## Hopf index as the helicity of the emergent field

### Premises and conventions

A chiral magnetic nanodisc is capped on both faces by layers with perpendicular anisotropy. The model rests on these premises.

1. The magnetization is $M_s\mathbf m(\mathbf r)$ with uniform $M_s$ and $|\mathbf m|=1$, and $\mathbf m$ is twice continuously differentiable.
2. The caps hold $\mathbf m=\hat{\mathbf z}$ at the top and bottom faces, and $\mathbf m=\hat{\mathbf z}$ is assumed at the side wall too. The field is continued by $\mathbf m=\hat{\mathbf z}$ to all space, with premise 1 still satisfied.

Repeated indices are summed. The emergent field, without a charge prefactor, is

$$F_i=\tfrac12\,\epsilon_{ijk}\,\mathbf m\cdot(\partial_j\mathbf m\times\partial_k\mathbf m).$$

It vanishes outside the disc. With $\mathbf m=(\sin\Theta\cos\Phi,\sin\Theta\sin\Phi,\cos\Theta)$ and $c=\cos\Theta$, direct differentiation gives

$$\mathbf F=\sin\Theta\,\nabla\Theta\times\nabla\Phi=\nabla\Phi\times\nabla c. \tag{1}$$

**Zero divergence.** In $\partial_iF_i$ the terms with second derivatives cancel by antisymmetry. What remains is proportional to $\partial_x\mathbf m\cdot(\partial_y\mathbf m\times\partial_z\mathbf m)$. All three vectors are perpendicular to $\mathbf m$, hence coplanar, so $\nabla\cdot\mathbf F=0$.

A vector potential with $\nabla\times\mathbf a=\mathbf F$ therefore exists in all space. Define

$$H=\frac{1}{(4\pi)^2}\int\mathbf a\cdot\mathbf F\,d^3r. \tag{2}$$

Replacing $\mathbf a$ by $\mathbf a+\nabla\lambda$ adds $\int\nabla\cdot(\lambda\mathbf F)\,d^3r$, a surface term that vanishes because $\mathbf F=0$ outside the disc. So $H$ is gauge invariant. A definition with an additional minus sign reverses every sign of $H$ below.

### $H$ is a linking number

Let $q\neq\hat{\mathbf z}$ be a regular value of $\mathbf m$, meaning that $\mathbf F\neq0$ wherever $\mathbf m=q$. Its preimage $C_q$ consists of closed curves inside the disc. By (1), $\mathbf F$ is perpendicular to $\nabla\Theta$ and $\nabla\Phi$, so it is tangent to $C_q$. Orient $C_q$ along $\mathbf F$.

**Step 1: slice space into preimages.** For a surface element with right-handed parameters $u,v$, $\mathbf F\cdot d\mathbf S=\mathbf m\cdot(\partial_u\mathbf m\times\partial_v\mathbf m)\,du\,dv$ is the signed area swept by $\mathbf m$ on the unit sphere. A thin tube around $C_q$ that maps to an area $d\sigma$ thus carries flux $d\sigma$, and $\mathbf a\cdot\mathbf F\,d^3r=d\sigma\,\mathbf a\cdot d\mathbf l$. Points with $\mathbf F=0$ contribute nothing, and by Sard's theorem the values that are not regular have zero area. Hence

$$\int\mathbf a\cdot\mathbf F\,d^3r=\int_{S^2}d\sigma(q)\oint_{C_q}\mathbf a\cdot d\mathbf l. \tag{3}$$

**Step 2: evaluate the circulation.** Let $S_q$ be an oriented surface bounded by $C_q$. By Stokes' theorem the circulation equals $\int_{S_q}\mathbf F\cdot d\mathbf S$, the signed area covered by $\mathbf m(S_q)$. The whole boundary maps to the single point $q$, so $S_q$ acts as a closed surface mapped to the sphere, and this area is $4\pi$ times an integer degree. The degree is the signed number of points of $S_q$ where $\mathbf m=p$, for another regular value $p$ and a surface chosen to cross $C_p$ transversally. These points are the crossings of $C_p$ through $S_q$, positive when $\mathbf F$ points along the surface normal. Their signed number is the linking number:

$$\oint_{C_q}\mathbf a\cdot d\mathbf l=4\pi\,\mathrm{Lk}(C_p,C_q). \tag{4}$$

**Step 3: the integer is common to all pairs.** The left side of (4) does not contain $p$, so $\mathrm{Lk}(C_p,C_q)=d(q)$. Since linking numbers are symmetric, $d(q)=\mathrm{Lk}(C_p,C_q)=\mathrm{Lk}(C_q,C_p)=d(p)$. Thus $d$ is one constant, and (3) becomes $4\pi\cdot4\pi\,d$:

$$\boxed{H=\mathrm{Lk}(C_p,C_q)\in\mathbb Z} \tag{5}$$

A smooth deformation that keeps the premises changes the integral (2) continuously. An integer that varies continuously is constant, so $H$ is conserved under such deformations.

### A twisted skyrmion tube closed into a ring

Use cylindrical coordinates $(\rho,\phi,z)$ and coordinates $(s,\chi)$ in the tube's cross-section,

$$\rho=R+s\cos\chi,\qquad z=s\sin\chi,$$

with tube radius $w<R$. Let $\Theta=\Theta(s)$ fall from $\pi$ at $s=0$ to $0$ at $s=w$, stay $0$ beyond, and let

$$\Phi=N\chi+n\phi,$$

with integers $N\neq0$ and $n$, and a profile that satisfies premise 1. At fixed $\chi$ the angle $\Phi$ makes $n$ turns per circuit of the ring; this defines the number of twists.

The unit vectors obey $\hat{\boldsymbol\chi}\times\hat{\mathbf s}=\hat{\boldsymbol\phi}$. From (1), with $c'=dc/ds$, $F_\phi=Nc'/s$, and the charge of the cross-section with normal $\hat{\boldsymbol\phi}$ is

$$\frac1{4\pi}\int F_\phi\,dS=\frac{N}{4\pi}\,2\pi\,[c(w)-c(0)]=N.$$

A potential is

$$\mathbf a=-N(1+c)\nabla\chi+n(1-c)\nabla\phi. \tag{6}$$

Its curl is $-N\nabla c\times\nabla\chi-n\nabla c\times\nabla\phi=\mathbf F$. The factor $1+c$ vanishes on the ring $s=0$, where $\nabla\chi$ is singular, and $1-c$ vanishes on the $z$ axis, where $\nabla\phi$ is singular. Near that axis $\chi$ has a single-valued branch, which can be replaced by a smooth function without changing the curl or the values of $\mathbf a$ in the tube.

Terms with a repeated gradient drop out of $\mathbf a\cdot\mathbf F$. With $J=\nabla c\cdot(\nabla\chi\times\nabla\phi)$,

$$\mathbf a\cdot\mathbf F=-nN(1+c)J-nN(1-c)J=-2nNJ.$$

Since $\hat{\mathbf s}\cdot(\hat{\boldsymbol\chi}\times\hat{\boldsymbol\phi})=-1$, one has $J=-c'/(s\rho)$. The volume element is $s\rho\,ds\,d\chi\,d\phi$, so

$$\int\mathbf a\cdot\mathbf F\,d^3r=2nN(2\pi)^2\int_0^w c'\,ds=16\pi^2nN,\qquad \boxed{H=nN}. \tag{7}$$

With either overall sign in (2), $|H|=|nN|$.

### No net emergent field, no gyrovector

Because $\nabla\cdot\mathbf F=0$, $F_i=\partial_j(x_iF_j)$. The divergence theorem and $\mathbf F=0$ outside the disc give

$$\int\mathbf F\,d^3r=0. \tag{8}$$

For the dynamics take the Landau–Lifshitz–Gilbert equation

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m,\qquad \mathbf B=-\frac1{M_s}\frac{\delta E}{\delta\mathbf m},$$

with $\gamma>0$ and $\alpha>0$. The cross product with $\mathbf m$ gives $\mathbf m\times\partial_t\mathbf m=\gamma\mathbf B_\perp-\alpha\,\partial_t\mathbf m$, where $\mathbf B_\perp$ is the part of $\mathbf B$ perpendicular to $\mathbf m$.

Let the texture drift rigidly inside the disc, $\mathbf m=\mathbf m(\mathbf r-\mathbf X(t))$ with $\mathbf v=\dot{\mathbf X}$, so $\partial_t\mathbf m=-v_j\partial_j\mathbf m$. Multiply by $(M_s/\gamma)\,\partial_i\mathbf m$ and integrate. The left side uses

$$\partial_i\mathbf m\cdot(\mathbf m\times\partial_t\mathbf m)=(\mathbf v\times\mathbf F)_i,$$

and the field term is $M_s\int\mathbf B\cdot\partial_i\mathbf m\,d^3r=\partial E/\partial X_i$. Rearranged, this is Thiele's equation:

$$\mathbf G\times\mathbf v+\alpha D\mathbf v=-\frac{\partial E}{\partial\mathbf X},\quad \mathbf G=\frac{M_s}{\gamma}\int\mathbf F\,d^3r,\quad D_{ij}=\frac{M_s}{\gamma}\int\partial_i\mathbf m\cdot\partial_j\mathbf m\,d^3r. \tag{9}$$

By (8), $\mathbf G=0$ for every value of $H$. For the ring above, a rotation about $z$ changes $\Phi$ by a constant, which leaves $\partial_i\mathbf m\cdot\partial_j\mathbf m$ unaffected apart from the rotation of its indices. Hence $D_{xx}=D_{yy}$ and $D_{xy}=0$, and an in-plane force produces a velocity parallel to itself.

### Numerical illustration

Consider a model disc of radius 100 nm and thickness 60 nm. It holds a ring with $N=n=1$, assumed ring radius $R=$ 40 nm and assumed tube radius $w=$ 25 nm. The ring fits, since $w<R$, $R+w$ is less than the disc radius, and $2w$ is less than the thickness. With $u=s/w$, the assumed profile is

$$c(u)=\frac{u^2-(1-u^2)^6}{u^2+(1-u^2)^6}\quad(u\le1),\qquad c=1\quad(u>1).$$

Differentiating $\mathbf m$ to obtain $\mathbf F$, and integrating $\mathbf a\cdot\mathbf F$ numerically, gives a helicity of 158 and $H=$ 1.00, in agreement with (7).

The cancellation in (8) can be resolved into two parts. Equation (1) gives $F_z=-(n/\rho)\,\partial_\rho c$. The region $\rho<R$ contributes

$$P=\int_{\rho<R}F_z\,d^3r=4\pi n\int_0^w(1-c)\,ds,$$

obtained by integrating over $\chi$ from $\pi/2$ to $3\pi/2$ and then by parts in $s$. The region $\rho>R$ contributes $-P$. Here $P=$ 289 nm.

$\rho_c$, the radius of a cylinder about the $z$ axis, is varied in the plot, which shows the integral of $F_z$ over the region $\rho<\rho_c$ for fixed $R=$ 40 nm, $w=$ 25 nm and $N=n=1$. The integral rises to its maximum $P$ at $\rho_c=R$ and returns to zero at $\rho_c=R+w=$ 65 nm, where the cylinder encloses the whole ring.

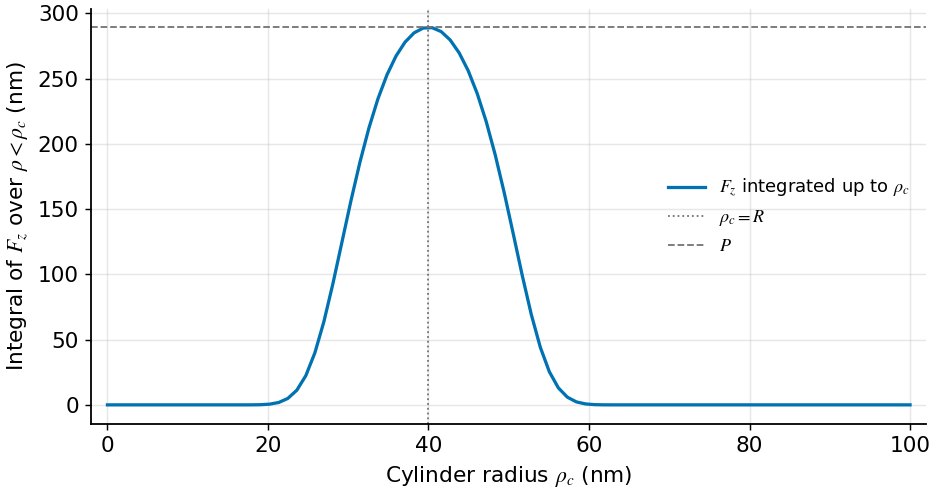

With an assumed $M_s=$ 400 kA/m and $\gamma=2\mu_B/\hbar$ (assumed $g$ factor 2), the inner region alone has a gyrovector component $M_sP/\gamma=$ 6.58 × 10⁻¹³ kg/s. At an assumed in-plane drift speed of 10 m/s, its term in (9) has magnitude 6.58 pN. The outer region supplies the opposite term, so the sum is zero: this model hopfion has Hopf index 1 and no gyrotropic deflection.